# Why does the integrated Laue reflectivity of a lossless crystal plate oscillate with thickness?

**Question**

I measure a thin single-crystal semiconductor plate in X-ray transmission. The reflecting planes stand perpendicular to the surfaces, and I rock the plate through the Bragg angle and integrate the diffracted intensity. For a lossless plate of thickness $t$ I was given

$$
R_y=\int_{-\infty}^{\infty}R(y)\,dy=\frac{\pi}{2}\int_0^{2\pi t/\Lambda}J_0(x)\,dx,
$$

where $y$ is the normalised deviation from the Bragg angle and $\Lambda$ is the Pendellösung length. I have two difficulties. First, each $y$ has its own oscillation period in $t$, so I would expect the integral to wash the oscillation out. Second, I do not see where a Bessel function comes from. Can this be derived from the wave equation, and what does it give for a $1\,1\,1$ reflection of a diamond-structure plate at 12 keV?

---

**Answer**

The oscillation survives because the period is stationary at $y=0$. The Bessel function enters through a Laplace transform in the thickness. The derivation first finds $R(y)$, then integrates it, and then extracts the large-thickness behaviour.

## Premises and conventions

1. The plate fills $0\le z\le t$, is laterally unbounded and perfectly periodic, and has vacuum on both sides. The reciprocal-lattice vector $\mathbf h$ of the reflection lies along $x$, parallel to the surfaces, with length $h=2\pi/d$ for plane spacing $d$. This is the symmetric Laue case.
2. The incident wave is plane and monochromatic, with time factor $e^{-i\omega t'}$ ($t'$ being time) and vacuum wavenumber $k=2\pi/\lambda$. Its wavevector lies in the $xz$ plane and its electric field is perpendicular to that plane.
3. The susceptibility $\chi$ is real, which is the meaning of "lossless". Of its Fourier series the terms $0$ and $\pm h$ are kept:
$$\chi(x)=\chi_0+\chi_he^{ihx}+\chi_{-h}e^{-ihx},\qquad \chi_{-h}=\chi_h^*.$$
4. Two waves are kept in the crystal, with lateral wavenumbers $k_x$ and $k_x+h$.
5. The susceptibility is small and the incidence is close to the Bragg angle $\theta_B$, defined by $h=2k\sin\theta_B$. Wave amplitudes then vary slowly over a wavelength, reflection at the surfaces is dropped, and all normal wavenumbers are replaced by $k_z=k\cos\theta_B$, where $\theta_B$ is not close to a right angle.
6. The resulting $R(y)$ is integrated over the whole real line.

## Step 1: two coupled amplitudes

The field has one component $E(x,z)$, perpendicular to the $xz$ plane. Neither $E$ nor $\chi$ varies along that component, so the field has zero divergence and Maxwell's equations reduce to

$$
\nabla^2E+k^2\,[1+\chi(x)]\,E=0 .
$$

Insert the two waves with a common normal phase factor,

$$
E=\left[D_0(z)\,e^{ik_xx}+D_h(z)\,e^{i(k_x+h)x}\right]e^{i\kappa z},
$$

where the constant $\kappa$ is still free. Collecting the terms with each lateral exponential gives

$$
\begin{aligned}
D_0''+2i\kappa D_0'+\left[k^2(1+\chi_0)-k_x^2-\kappa^2\right]D_0+k^2\chi_{-h}D_h&=0,\\
D_h''+2i\kappa D_h'+\left[k^2(1+\chi_0)-(k_x+h)^2-\kappa^2\right]D_h+k^2\chi_hD_0&=0.
\end{aligned}
$$

Measure the deviation from the Bragg condition by $q$, with $k_x=-h/2+q$. Then $k_x+h=h/2+q$. Choose $\kappa$ so that the two square brackets are opposite:

$$
\kappa^2=k^2(1+\chi_0)-\tfrac12\left[k_x^2+(k_x+h)^2\right]
=k^2(1+\chi_0)-\tfrac{h^2}{4}-q^2 .
$$

The first bracket becomes $\tfrac12[(k_x+h)^2-k_x^2]=hq$, and the second becomes $-hq$. The mean susceptibility $\chi_0$ has dropped out of both.

By premise 5 the second derivatives are dropped and $\kappa$ is replaced by $k_z$, since $k^2-h^2/4=k^2\cos^2\theta_B$. The equations are now of first order:

$$
\begin{aligned}
D_0'&=\frac{i}{2k_z}\left(hq\,D_0+k^2\chi_{-h}D_h\right),\\
D_h'&=\frac{i}{2k_z}\left(k^2\chi_hD_0-hq\,D_h\right).
\end{aligned}
$$

Write $\chi_h=|\chi_h|e^{i\varphi}$ and define

$$
g=\frac{k^2|\chi_h|}{2k_z}=\frac{\pi|\chi_h|}{\lambda\cos\theta_B},\qquad
y=\frac{hq}{k^2|\chi_h|}.
$$

With the column $D=(D_0,D_h)^T$ the pair of equations reads

$$
D'=iMD,\qquad
M=g\begin{pmatrix}y&e^{-i\varphi}\\ e^{i\varphi}&-y\end{pmatrix}.
$$

## Step 2: the reflectivity at one deviation

Multiplying the matrix by itself cancels the off-diagonal terms:

$$
M^2=g^2s^2\,\mathbb 1,\qquad s=\sqrt{1+y^2}.
$$

In the power series of $e^{iMz}$ the even powers are therefore multiples of the unit matrix and the odd powers are multiples of $M$. Summing them separately gives

$$
e^{iMz}=\cos(gsz)\,\mathbb 1+\frac{iM}{gs}\sin(gsz).
$$

At the entrance surface the incident wave has unit amplitude and there is no diffracted wave, so $D_0(0)=1$ and $D_h(0)=0$. The lower component at the exit surface is

$$
D_h(t)=\frac{i\,e^{i\varphi}}{s}\sin(gst).
$$

Reflectivity means diffracted power leaving the exit surface divided by incident power entering, per unit surface area. Both waves have the normal wavenumber $k_z$ within premise 5, so the power ratio is $|D_h(t)|^2$:

$$
\boxed{R(y)=\frac{\sin^2\!\left(A\sqrt{1+y^2}\right)}{1+y^2},\qquad A=gt.}
$$

At $y=0$ this is $\sin^2(gt)$, whose period in thickness is $\pi/g$. That period is the Pendellösung length:

$$
\Lambda=\frac{\pi}{g}=\frac{\lambda\cos\theta_B}{|\chi_h|},\qquad A=\frac{\pi t}{\Lambda}.
$$

Two checks follow from the matrix form. Since $M$ is Hermitian, $e^{iMz}$ is unitary and $|D_0|^2+|D_h|^2=1$ at every depth: no power is lost. The eigenvalues of $M$ are $\pm gs$, so the crystal carries two eigenwaves whose normal wavenumbers differ by $2gs$. Their beat gives the period $\Lambda/s$ in thickness. This is the dependence on $y$ that raised the first difficulty.

## Step 3: integrating over the deviation

Regard the integral as a function of $A\ge0$:

$$
I(A)=\int_{-\infty}^{\infty}\frac{\sin^2(As)}{s^2}\,dy,\qquad s^2=1+y^2 .
$$

The integrand lies between $0$ and $1/(1+y^2)$. Hence $I$ exists, is at most $\pi$, and is continuous in $A$ by dominated convergence.

Take the Laplace transform in $A$, with $p>0$. The integrand is non-negative, so Tonelli's theorem permits the order of integration to be exchanged. The inner integral follows from $\sin^2(As)=\tfrac12[1-\cos(2As)]$:

$$
\int_0^\infty e^{-pA}\sin^2(As)\,dA
=\frac12\left[\frac1p-\frac{p}{p^2+4s^2}\right]
=\frac{2s^2}{p\,(p^2+4s^2)} .
$$

The factor $s^2$ cancels the denominator of the reflectivity, and what remains is a Lorentzian in $y$:

$$
\int_0^\infty e^{-pA}I(A)\,dA
=\frac2p\int_{-\infty}^{\infty}\frac{dy}{p^2+4+4y^2}
=\frac{\pi}{p\sqrt{p^2+4}} .
$$

The last step uses $\int_{-\infty}^{\infty}dy/(b^2+4y^2)=\pi/(2b)$ with $b=\sqrt{p^2+4}$.

It remains to recognise the function with this transform. Start from the power series

$$
J_0(2a)=\sum_{\ell=0}^{\infty}\frac{(-1)^\ell a^{2\ell}}{(\ell!)^2}
$$

and transform it term by term, using $\int_0^\infty e^{-pa}a^{2\ell}\,da=(2\ell)!/p^{2\ell+1}$:

$$
\int_0^\infty e^{-pa}J_0(2a)\,da
=\frac1p\sum_{\ell=0}^{\infty}\binom{2\ell}{\ell}\left(-\frac1{p^2}\right)^{\ell}
=\frac1p\left(1+\frac4{p^2}\right)^{-1/2}
=\frac1{\sqrt{p^2+4}} .
$$

For $4/p^2<1$ the series of absolute values converges, which justifies the termwise integration. The sum is the binomial series of $(1-4u)^{-1/2}$ at $u=-1/p^2$.

Integrating a function from $0$ to $A$ divides its Laplace transform by $p$. Therefore $\pi\int_0^AJ_0(2a)\,da$ has, for these $p$, the transform $\pi/(p\sqrt{p^2+4})$, the same as $I(A)$. Both functions are continuous and of at most exponential growth, so by uniqueness of the Laplace transform they are equal. With $x=2a$,

$$
\boxed{R_y=I(A)=\frac{\pi}{2}\int_0^{2\pi t/\Lambda}J_0(x)\,dx .}
$$

This answers the second difficulty: the integral over $y$ turns the beats of all periods into the transform $1/\sqrt{p^2+4}$, which belongs to $J_0$.

## Step 4: thin plates and extrema

For small $A$ insert $J_0(x)=1-x^2/4+\dots$:

$$
R_y=\pi A\left(1-\frac{A^2}{3}+\dots\right).
$$

The integrated reflectivity therefore starts proportional to thickness. Its slope at any thickness follows from the boxed result:

$$
\frac{dR_y}{dA}=\pi J_0\!\left(\frac{2\pi t}{\Lambda}\right).
$$

Extrema occur where $2\pi t/\Lambda$ equals a zero of $J_0$, because $J_0$ changes sign at each of its positive zeros. The first zero is at $x=$ 2.405, which corresponds to $t/\Lambda=$ 0.383. It is a maximum, since $J_0$ is positive before it, and there $R_y$ equals 1.47 times $\pi/2$.

## Step 5: why the oscillation is about $\pi/2$

Split the squared sine in $I(A)$ into its mean and its oscillating part:

$$
R_y=\frac{\pi}{2}-\frac12\int_{-\infty}^{\infty}\frac{\cos(2As)}{s^2}\,dy .
$$

The first term is $\tfrac12\int dy/(1+y^2)$. To evaluate the second for large $A$, substitute $y=v\sqrt{2+v^2}$, which makes $s=1+v^2$ and

$$
\frac{dy}{s^2}=G(v)\,dv,\qquad G(v)=\frac{2}{(1+v^2)\sqrt{2+v^2}},\qquad G(0)=\sqrt2 .
$$

The oscillating integral is now the real part of $e^{2iA}\int_{-\infty}^{\infty}G(v)\,e^{2iAv^2}dv$. Write $G(v)=G(0)+[G(v)-G(0)]$.

- The constant part is a Fresnel integral:
$$\sqrt2\int_{-\infty}^{\infty}e^{2iAv^2}dv=\sqrt2\cdot\frac{1}{\sqrt2}\sqrt{\frac{\pi}{A}}\;e^{i\pi/4}=\sqrt{\frac{\pi}{A}}\;e^{i\pi/4}.$$
- In the remaining part use $e^{2iAv^2}dv=d\!\left(e^{2iAv^2}\right)/(4iAv)$ and integrate by parts. The quotient $[G(v)-G(0)]/v$ is smooth at $v=0$ because $G$ is smooth there, and it vanishes at infinity. Its derivative falls as $1/v^2$ and is integrable. This part is therefore of order $1/A$.

Taking the real part and using $-\cos(u+\pi/4)=\sin(u-\pi/4)$ with $u=2\pi t/\Lambda$ gives

$$
\boxed{R_y=\frac{\pi}{2}+\frac12\sqrt{\frac{\pi}{A}}\,\sin\!\left(\frac{2\pi t}{\Lambda}-\frac{\pi}{4}\right)+O\!\left(\frac1A\right).}
$$

As $A\to\infty$ the second and third terms vanish, so $R_y\to\pi/2$. The sine reaches $+1$ and $-1$ again and again, and for large $A$ its prefactor exceeds the remainder. Hence $R_y$ passes repeatedly above and below $\pi/2$, with an amplitude that falls as $t^{-1/2}$. The phase $2\pi t/\Lambda$ shows that the period in thickness is $\Lambda$.

$t/\Lambda$, the thickness in Pendellösung lengths, is the only parameter on which $R_y$ depends, and the plot shows the Bessel integral against it together with the large-thickness form without its $O(1/A)$ remainder. The two curves differ clearly only on the initial rise, and from the first maximum on they oscillate almost together about $\pi/2$ with falling amplitude.

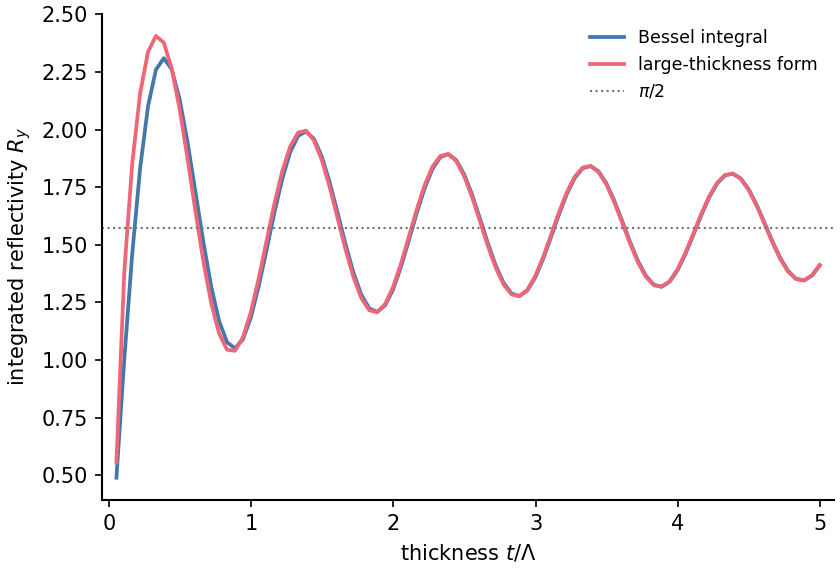

This answers the first difficulty. The local period $\Lambda/\sqrt{1+y^2}$ has zero derivative at $y=0$, so deviations around the centre stay in step. They occupy a range of $y$ that narrows as $A^{-1/2}$, and this narrowing is the damping of the oscillation.

## Step 6: from $y$ to the rocking angle

Let $\theta$ be the angle between the incident beam and the reflecting planes, so that $k_x=-k\sin\theta$ and $q=k(\sin\theta_B-\sin\theta)$. Then

$$
y=\frac{2\sin\theta_B\,(\sin\theta_B-\sin\theta)}{|\chi_h|}
\approx-\frac{\sin2\theta_B}{|\chi_h|}\,(\theta-\theta_B)
$$

to first order in $\theta-\theta_B$. The area under a rocking curve plotted against angle in radians is therefore

$$
R_\theta=\frac{|\chi_h|}{\sin2\theta_B}\,R_y .
$$

A measured scan has finite ends. Since $R(y)\le1/y^2$, the part of $R_y$ outside $|y|\le Y$ is at most $2\int_Y^\infty dy/y^2=2/Y$.

## Numerical illustration: a diamond-structure $1\,1\,1$ plate at 12 keV

Take a model semiconductor crystal with the diamond structure, an assumed cubic lattice parameter $a=$ 0.36 nm, and an assumed scattering amplitude of $f=$ 3 electrons per atom for the $1\,1\,1$ reflection. The plate is $t=$ 100 µm thick and is cut with its $(1\,1\,1)$ planes perpendicular to the surfaces. The numbers below belong to this model.

**Susceptibility.** Let the electrons respond as free charges. An electron density $n$ then gives $\chi=-ne^2/(\varepsilon_0m_e\omega^2)=-r_e\lambda^2n/\pi$, where $r_e=e^2/(4\pi\varepsilon_0m_ec^2)$. Its Fourier coefficient over the cubic cell has the magnitude

$$
|\chi_h|=\frac{r_e\lambda^2|F|}{\pi a^3},\qquad |F|=f\left|\sum_j e^{-2\pi i(x_j+y_j+z_j)}\right|,
$$

with the sum over the eight atoms at fractional coordinates $(x_j,y_j,z_j)$. The four face-centring translations each contribute a factor 1. The two-atom basis at $(0,0,0)$ and $(\tfrac14,\tfrac14,\tfrac14)$ contributes $1+e^{-3\pi i/2}=1+i$. Hence $|F|=4\sqrt2\,f$.

**Inputs to the result.** With $\lambda=2\pi\hbar c/E_{\rm ph}$ for photon energy $E_{\rm ph}$, and $d=a/\sqrt3$:

| Quantity | Value |
|---|---|
| wavelength $\lambda$ | 0.1033 nm |
| Bragg angle $\theta_B$ | 14.39° |
| $\lvert\chi_h\rvert$ | 3.48 × 10⁻⁶ |
| Pendellösung length $\Lambda$ | 28.7 µm |
| $A=\pi t/\Lambda$ | 10.93 |

**Integrated reflectivity.** The boxed Bessel integral gives $R_y=$ 1.787, which is 1.137 times $\pi/2$. In angle this is $R_\theta=$ 1.29 × 10⁻⁵ rad. A scan over $|y|\le$ 100 extends 7.23 × 10⁻⁴ rad to either side of $\theta_B$ and misses at most 0.0200 of $R_y$.

**Position on the oscillation.** The zeros of $J_0$ on either side of $2\pi t/\Lambda$ are 21.21 and 24.35. Converted by $t=x\Lambda/(2\pi)$, they place the plate between a maximum and a minimum:

| Thickness (µm) | $R_y$ | Place on the curve |
|---|---|---|
| 97.00 | 1.842 | maximum |
| 100 | 1.787 | the plate |
| 111.4 | 1.317 | minimum |

The maximum lies above $\pi/2$ and the minimum below it. Going from one to the other changes the thickness by 14.4 µm, or 0.500 of a Pendellösung length, and lowers the integrated reflectivity by 28.5 percent of its value at the maximum.